**Quadratic Stark shift of a nonpolar quantum well**

A field across a quantum well pulls the electron and the hole towards opposite walls. In a symmetric well with infinitely high walls, and with the Coulomb attraction between the carriers left out, a weak field lowers the energy of the lowest interband transition by an amount that is, to leading order, proportional to the square of the field and the fourth power of the well width. This section derives the law and its coefficient, and applies it to an m-plane InGaN well in a reverse-biased diode.

**1. Premises and conventions**

The z axis is the growth direction and the well occupies −L/2 < z < L/2. The symbol e denotes the positive elementary charge, so the electron has charge −e and the hole +e. The field F is positive along +z. The premises are these.

(a) Electron and hole each move in one parabolic band, with masses m_e and m_h along z. Their in-plane wavevectors are zero.

(b) The walls are infinitely high, so both envelope functions vanish at z = ±L/2.

(c) The Coulomb attraction between electron and hole is left out.

(d) The field is uniform across the well and weak in the sense made precise in section 3.

(e) Well and barriers have the same permittivity, and the undoped layer that contains them holds no free or fixed charge. The doped layers on either side are equipotentials.

(f) The wurtzite c axis lies in the plane of the well, and the strain has no shear components in the axes formed by the growth direction, the c axis and their common normal.

Premise (f) removes the polarisation field along z. Label the growth direction 1 and the c axis 3. The spontaneous polarisation lies along axis 3. By the symmetry of the wurtzite structure, the piezoelectric polarisation along the growth direction is

P₁ = e₁₅ γ₁₃,

where e₁₅ is a piezoelectric coefficient and γ₁₃ is the engineering shear strain. Since γ₁₃ = 0, P₁ = 0 in the well and in the barriers. The polarisation therefore has no normal component to jump at the interfaces, and no polarisation sheet charge arises there.

With premise (e), Gauss's law gives dF/dz = 0 throughout the undoped layer. If this layer has total thickness d, built-in voltage V_bi and reverse bias V_R > 0, the magnitude of the field is

F = (V_bi + V_R)/d.   (1)

The sign of F will not matter, because the shift turns out to be even in F.

**2. The two one-particle problems**

Put the zero of the electrostatic potential at the centre of the well, so that the potential is −Fz. The potential energy is then +eFz for the electron and −eFz for the hole. With s = +1 for the electron, s = −1 for the hole, and m the corresponding mass, both obey

−(ħ²/2m) ψ″ + s eFz ψ = E ψ,  ψ(±L/2) = 0.   (2)

The hole energy is counted downwards from the valence band edge. The transition energy is thus

ħω = E_g + E_e + E_h,   (3)

where E_g is the gap of the strained well material at z = 0. Another choice of potential zero would add a constant to E_e and subtract the same constant from E_h, which leaves ħω unchanged.

Introduce the dimensionless coordinate u = πz/L, which runs from −π/2 to π/2, and the zero-field ground-state energy

ε = ħ²π²/(2mL²).

Since d²/dz² = (π/L)² d²/du², dividing equation (2) by ε gives

−φ″ + λ s u φ = η φ,  φ(±π/2) = 0,   (4)

with η = E/ε and

λ = eFL/(πε) = 2meFL³/(π³ħ²).   (5)

Primes now denote derivatives with respect to u. At λ = 0 the eigenvalues are n² with n = 1, 2, 3, …, and the normalised ground state is

φ₀ = √(2/π) cos u,  η₀ = 1.

**3. Why the leading shift is quadratic**

The perturbation s u is bounded, with norm π/2. The unperturbed ground level lies a distance 3 below the next level. On the circle of radius 3/2 about η₀ in the complex plane, every unperturbed eigenvalue is at least 3/2 away, so the unperturbed resolvent has norm 2/3. The Neumann series for the perturbed resolvent converges on that circle if |λ|(π/2)(2/3) < 1, that is, if

|λ| < 3/π.   (6)

Under this condition the spectral projection belonging to the circle keeps rank one, and its eigenvalue is analytic in λ. A perturbation of norm |λ|π/2 < 3/2 moves each ordered eigenvalue by less than 3/2, so the eigenvalue inside the circle remains the lowest one. It can be expanded as

η = 1 + λη₁ + λ²η₂ + …,  φ = φ₀ + λφ₁ + λ²φ₂ + ….

The reflection u → −u turns equation (4) into the same equation with −λ in place of λ. It preserves the boundary conditions, so η(λ) = η(−λ) and all odd orders vanish. In particular η₁ = 0. The weak-field law is the term λ²η₂, and the next term is of order λ⁴.

**4. The first-order wavefunction**

Collecting the terms of order λ in equation (4), with η₁ = 0, gives

−φ₁″ + s u φ₀ = φ₁, or φ₁″ + φ₁ = s u φ₀.

Write φ₁ = s√(2/π) g(u). Then

g″ + g = u cos u,  g(±π/2) = 0.   (7)

For a particular solution try a u² sin u + b u cos u. Differentiation gives

(u² sin u)″ + u² sin u = 2 sin u + 4u cos u,

(u cos u)″ + u cos u = −2 sin u.

Matching the coefficient of u cos u requires 4a = 1, and cancelling sin u requires 2a − 2b = 0. Hence a = b = 1/4. The general solution is

g = (u² sin u + u cos u)/4 + A sin u + B cos u.

At u = π/2 the boundary condition reads π²/16 + A = 0, so A = −π²/16. The condition at u = −π/2 gives the same A. The term B cos u is a multiple of φ₀ and is fixed by normalisation: choosing φ₁ orthogonal to φ₀ gives B = 0, since the remaining terms are odd. Therefore

g = ¼[(u² − π²/4) sin u + u cos u].   (8)

**5. The second-order energy**

The terms of order λ² in equation (4) are

−φ₂″ − φ₂ + s u φ₁ = η₂ φ₀.

Multiply by φ₀ and integrate over the well. Two integrations by parts move the derivatives from φ₂ to φ₀. The boundary terms vanish because φ₀ and φ₂ are zero at the walls, and −φ₀″ − φ₀ = 0 removes the φ₂ contribution. With φ₀ normalised and s² = 1,

η₂ = ∫ φ₀ s u φ₁ du = (2/π) ∫ u cos u g(u) du.   (9)

All integrals in this section run from −π/2 to π/2. Inserting equation (8) gives

η₂ = (1/2π) ∫ [(u³ − π²u/4) sin u cos u + u² cos² u] du.

Use sin u cos u = ½ sin 2u and cos² u = ½(1 + cos 2u). The required integrals follow by successive integration by parts:

∫ u sin 2u du = π/2,

∫ u² cos 2u du = −∫ u sin 2u du = −π/2,

∫ u³ sin 2u du = π³/8 + (3/2) ∫ u² cos 2u du = π³/8 − 3π/4,

∫ u² du = π³/12.

The integral in η₂ is consequently

½(π³/8 − 3π/4) − (π²/8)(π/2) + ½(π³/12) + ½(−π/2)

= π³/16 − 3π/8 − π³/16 + π³/24 − π/4

= π(π² − 15)/24.

Division by 2π yields

η₂ = −(15 − π²)/48.   (10)

This is negative because π² < 15.

Now restore the dimensions. The energy shift of one carrier is ελ²η₂. From equation (5),

ελ² = e²F²L²/(π²ε) = 2me²F²L⁴/(π⁴ħ²),

and so

ΔE = −C m e²F²L⁴/ħ²,  C = (15 − π²)/(24π⁴) = 0.00219.   (11)

**6. The transition shift and the width law**

The sign s has dropped out, so electron and hole levels shift by the same formula with their own masses. With E_g held fixed, equation (3) gives

Δ(ħω) = −C (m_e + m_h) e²F²L⁴/ħ².   (12)

This is the quadratic Stark shift of the lowest interband transition. It is a red shift for either sign of F.

The fourth power has two equal parts. The coupling between levels scales as eFL and enters squared, which supplies L². The level spacing scales as ħ²/(mL²) and enters as a divisor, which supplies another L² together with the factor m. At fixed field a small change δL therefore changes the shift by the relative amount 4δL/L.

The first-order wavefunction also gives the charge separation. To first order in λ,

⟨u⟩ = 2λ ∫ φ₀ u φ₁ du = 2sλη₂.

Since z = Lu/π, the mean position of a carrier is

⟨z⟩ = 2sλη₂L/π = −2sC m eFL⁴/ħ².

The electron moves towards −z and the hole towards +z. Their mean separation is

S = ⟨z⟩_h − ⟨z⟩_e = 2C(m_e + m_h)eFL⁴/ħ²,   (13)

so that Δ(ħω) = −½eFS. The factor ½ arises because the separation is itself induced by the field.

**7. Check by summing over levels**

The coefficient can be obtained by a second route. Let x = z + L/2, so that the zero-field states are √(2/L) sin(nπx/L). For n ≠ n′ the matrix element of z equals that of x, because the states are orthogonal. The product formula for sines gives

⟨n|z|n′⟩ = (1/L) ∫₀ᴸ x {cos[(n − n′)πx/L] − cos[(n + n′)πx/L]} dx.

For a nonzero integer k, ∫₀ᴸ x cos(kπx/L) dx = L²[(−1)ᵏ − 1]/(k²π²). The numbers n − n′ and n + n′ have the same parity. If they are even, the matrix element vanishes. If they are odd,

⟨n|z|n′⟩ = −(2L/π²)[1/(n − n′)² − 1/(n + n′)²] = −8nn′L/[π²(n² − n′²)²].   (14)

Second-order perturbation theory for the ground state, with level spacings (n² − 1)ε, then gives

ΔE = −Σ e²F²|⟨n|z|1⟩|²/[(n² − 1)ε]

= −(2⁷/π⁶)(me²F²L⁴/ħ²) Σ n²/(n² − 1)⁵,

where n runs over 2, 4, 6, …. Comparison with equation (11) requires

C = (2⁷/π⁶) Σ n²/(n² − 1)⁵.

Numerical summation of the right-hand side gives 0.00219, in agreement with the closed form. The term n = 2 contributes 99.9 percent of the sum.

**8. Illustration: an m-plane InGaN well under reverse bias**

Consider a model m-plane InGaN well of width L = 3 nm in an undoped layer of total thickness d = 300 nm. The reverse bias is V_R = 3 V. The built-in voltage is assumed to be V_bi = 3 V. The masses along the growth direction are assumed to be m_e = 0.2 m₀ and m_h = 1.0 m₀, where m₀ is the free-electron mass. The results below belong to this model.

Equation (1) gives the field

F = (V_bi + V_R)/d = 2.00 × 10⁷ V/m.

The perturbation parameters from equation (5) are λ_e = 0.0914 for the electron and λ_h = 0.457 for the hole. Both satisfy condition (6), whose bound is 3/π = 0.955.

Equation (12) gives

Δ(ħω) = −1.12 meV.

The electron contributes −0.187 meV and the hole −0.933 meV, in proportion to their masses. The mean electron–hole separation from equation (13) is S = 0.112 nm.

To test the weak-field step at this field, represent equation (4) in the lowest 12 zero-field states, using the matrix elements (14), and diagonalise it for each carrier. The sum of the two shifts is −1.12 meV. The quadratic law differs from it by 0.34 percent.

How wide can the well be before the quadratic law fails at this field? The plot shows the transition shift against L from equation (12) and from the diagonalisation, with the field held at 2.00 × 10⁷ V/m and the masses unchanged; the vertical line at L = 3.84 nm marks where the hole reaches the bound in condition (6). The two curves nearly coincide up to this line and separate progressively in wider wells, where the quadratic law overestimates the red shift.

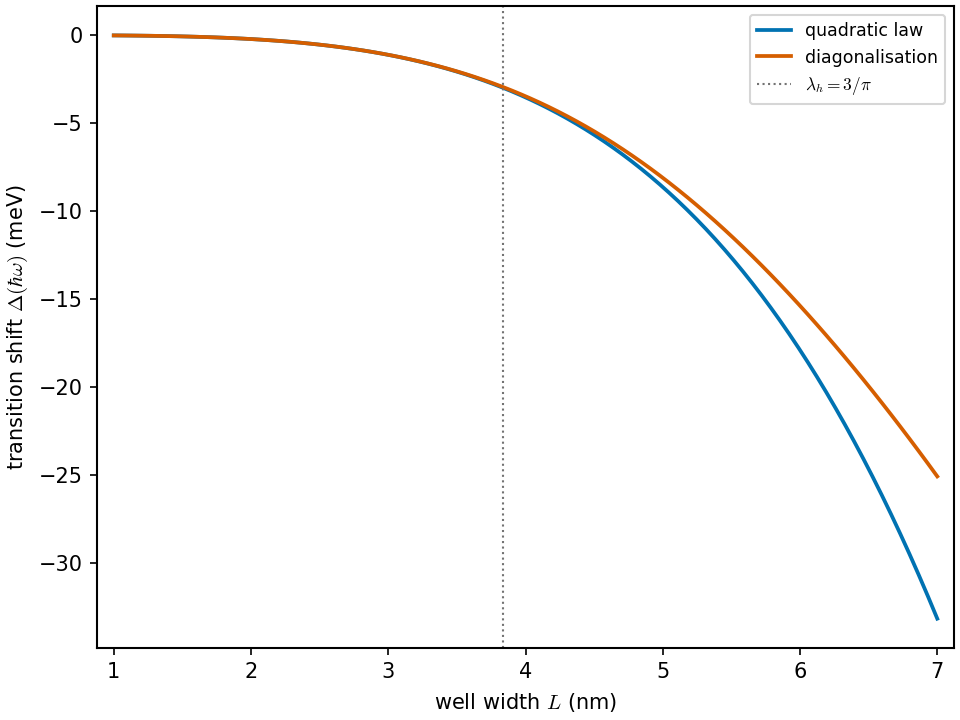

The built-in voltage produces a field even without applied bias. At V_R = 0 the shift is −0.280 meV, so applying the reverse bias changes the transition energy by −0.840 meV. If the well is narrowed to 2 nm at the same total field, the fourth-power law reduces the magnitude of the full shift from 1.12 meV to 0.221 meV.